# Additivity of the sputtering yield for molecular ions

## Statement

A molecular ion with kinetic energy $E$ consists of $n$ atoms with masses $M_i$, and $M_\text{mol}=\sum_i M_i$. If it breaks up on impact and the cascades of its atoms do not interact, then

$$Y_\text{mol}(E)=\sum_{i=1}^{n}Y_i\!\left(E\,\frac{M_i}{M_\text{mol}}\right). \tag{1}$$

Here $Y_\text{mol}$ is the mean number of target atoms ejected **per molecular ion**, and $Y_i(\varepsilon)$ is the mean number ejected per lone atom $i$ of energy $\varepsilon$. The yield **per incident atom** is a different quantity,

$$\bar Y=\frac{Y_\text{mol}}{n}. \tag{2}$$

For a homonuclear diatomic ion, (1) gives $Y_\text{mol}(E)=2Y_\text{atom}(E/2)$ per ion and $\bar Y=Y_\text{atom}(E/2)$ per atom.

**Premises.**

1. Before impact all atoms of the ion move with the same velocity; vibration and rotation are left out.
2. Break-up transfers no energy between the fragments and does not deflect them.
3. Each fragment ejects as many target atoms as it would if it arrived alone at the same point.
4. All yields refer to the same target surface and the same angle of incidence.

## Setting: BF₂⁺ on silicon

The beam energy is 5 keV and the dose is $\Phi=$ 10¹⁶ ions per cm². The masses are 11.009 amu for B and 18.998 amu for F; the mass of the missing electron is left out.

The target is a model of silicon with an assumed atomic density $N=$ 5 × 10²² cm⁻³. Collisional ejection of silicon is counted, and the yields are held constant over the dose. For the atomic yields the model takes

$$Y_i(\varepsilon)=A_i\left(\frac{\varepsilon}{\varepsilon_0}\right)^{1/3}, \tag{3}$$

with an assumed reference energy $\varepsilon_0=$ 1 keV and assumed yields at that energy of $A_\text{B}=$ 0.4 and $A_\text{F}=$ 0.8.

The exponent follows from two model premises: the yield is proportional to the nuclear stopping cross-section $S$, and the cross-section for transferring energy $T$ is $d\sigma=C\varepsilon^{-1/3}T^{-4/3}dT$ up to $T=\gamma\varepsilon$, with $C$ and $\gamma$ independent of energy. Then

$$S(\varepsilon)=\int_0^{\gamma\varepsilon}T\,d\sigma=\tfrac32\,C\gamma^{2/3}\varepsilon^{1/3}.$$

The task is to find the thickness of silicon removed by the dose.

## Wrong attempt

**This attempt is wrong and its result must not be used.**

The fragments share the energy in proportion to their masses, so B carries 1.12 keV and each F carries 1.94 keV. Equation (3) gives $Y_\text{B}=$ 0.416 and $Y_\text{F}=$ 0.997 at these energies.

**Line W1.** One third of the arriving atoms are B and two thirds are F, so an arriving atom ejects on average

$$\bar Y=\frac{Y_\text{B}+2Y_\text{F}}{3}.$$

**Line W2.** This average is the yield of the beam, so $Y_\text{mol}=\bar Y$.

**Line W3.** The dose is $\Phi$, so the removed thickness is $z=\bar Y\,\Phi/N$.

The attempt ends with a yield of 0.804 and a thickness of 1.61 nm.

## Symptom

The supposed yield of the whole ion, 0.804, is smaller than the yield 0.997 of one of its F fragments arriving alone. Under premise 3 the other two fragments add ejected atoms and remove none from the count. The ion must therefore eject at least as many atoms as that one fragment, which contradicts the result.

## Faulty line

Line W2 is at fault. Line W1 is a correct yield per incident **atom**, whereas $Y_\text{mol}$ is a yield per molecular **ion**. Line W3 carries the mistake on: it multiplies ejected atoms per incident atom by incident ions per area. The dose of incident atoms is $3\Phi$, so there are two consistent products,

$$z=\frac{Y_\text{mol}\,\Phi}{N}=\frac{\bar Y\,(3\Phi)}{N}. \tag{4}$$

## Mended derivation

**Energy of each fragment.** With the common speed $v$ of premise 1, $E=\tfrac12M_\text{mol}v^2$. Atom $i$ has

$$E_i=\tfrac12M_iv^2=E\,\frac{M_i}{M_\text{mol}}, \tag{5}$$

and by premise 2 it keeps this energy and its direction on break-up.

**Count for one impact.** Let the target surface be laterally periodic with a cell of area $A$, which may be chosen large. Let $n_i(\mathbf r)$ be the mean number of target atoms ejected when a lone atom $i$ of energy $E_i$ strikes at $\mathbf r$. For impacts spread uniformly over the cell,

$$Y_i(E_i)=\frac1A\int_A n_i(\mathbf r)\,d^2r. \tag{6}$$

When the molecule is aimed at $\mathbf r$, its atoms strike at $\mathbf r+\mathbf d_i$, where the offsets $\mathbf d_i$ are set by its shape and orientation. Premise 3 gives the mean count

$$n_\text{mol}(\mathbf r)=\sum_i n_i(\mathbf r+\mathbf d_i). \tag{7}$$

**Average over impact points.** The integral of a periodic function over a full cell does not change when its argument is shifted. Hence

$$Y_\text{mol}=\frac1A\int_A\sum_i n_i(\mathbf r+\mathbf d_i)\,d^2r=\sum_i\frac1A\int_A n_i(\mathbf r)\,d^2r=\sum_iY_i(E_i). \tag{8}$$

The offsets have dropped out, so the result holds for each orientation and for any average over orientations. Inserting (5) gives (1). No division by $n$ occurs, because each aimed molecule delivers all its atoms.

**Application.** For BF₂⁺,

$$Y_\text{mol}=Y_\text{B}(E_\text{B})+2Y_\text{F}(E_\text{F}), \tag{9}$$

which is 2.41 silicon atoms per ion in the model. By (4) the removed thickness is 4.82 nm.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Silicon atoms ejected per BF₂⁺ ion | 0.804 | 2.41 |
| Removed thickness in nm | 1.61 | 4.82 |

The attempt misses 3.21 nm, two thirds of the removed thickness. The thicknesses depend on the assumed yields and density. The factor 3 between the columns does not, since it follows from (2) with $n=3$.

The plot below shows the yield per BF₂⁺ ion, the yield of one of its F fragments and the mean yield per incident atom against the beam energy, with $A_\text{B}=$ 0.4, $A_\text{F}=$ 0.8 and $\varepsilon_0=$ 1 keV held fixed. Over the whole range the mean per atom lies below the yield of the single F fragment, so the symptom is not special to the chosen beam energy. The yield per ion lies above both.

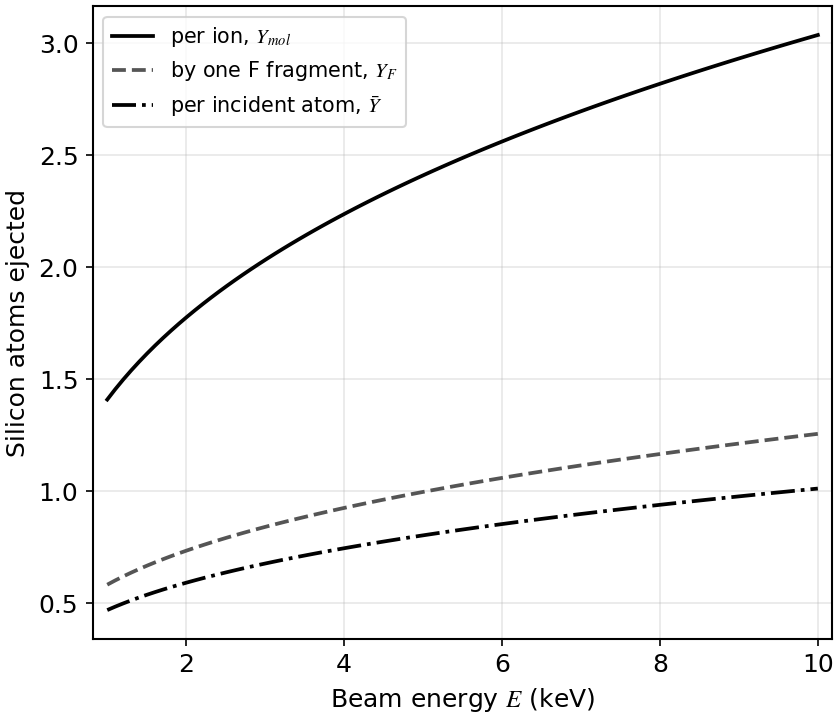

If the dose for a wanted thickness is calculated with $\bar Y$ in place of $Y_\text{mol}$, it comes out three times too large, and the beam removes three times the wanted thickness.

The same slip can imitate an interaction between cascades. Dividing the yield per ion by the mean yield per atom gives

$$\frac{Y_\text{mol}}{(Y_\text{B}+2Y_\text{F})/3}=3,$$

although the cascades are independent by premise. The ratio that tests additivity is

$$K=\frac{Y_\text{mol}}{Y_\text{B}(E_\text{B})+2Y_\text{F}(E_\text{F})}, \tag{10}$$

and it equals 1 under the premises.

## Consequence for comparisons at equal energy

For a homonuclear diatomic ion whose atoms obey (3), equation (1) gives

$$\frac{Y_\text{mol}(E)}{Y_\text{atom}(E)}=2\left(\frac12\right)^{1/3}=2^{2/3},\qquad
\frac{\bar Y(E)}{Y_\text{atom}(E)}=2^{-1/3}. \tag{11}$$

These ratios are 1.59 and 0.794. At equal total energy the molecule ejects more than the lone atom when counted per ion, and less when counted per incident atom. Exchanging the two counts thus reverses the conclusion. At equal velocity, where the lone atom has energy $E/2$, the ratio per incident atom is 1 and the ratio per ion is 2.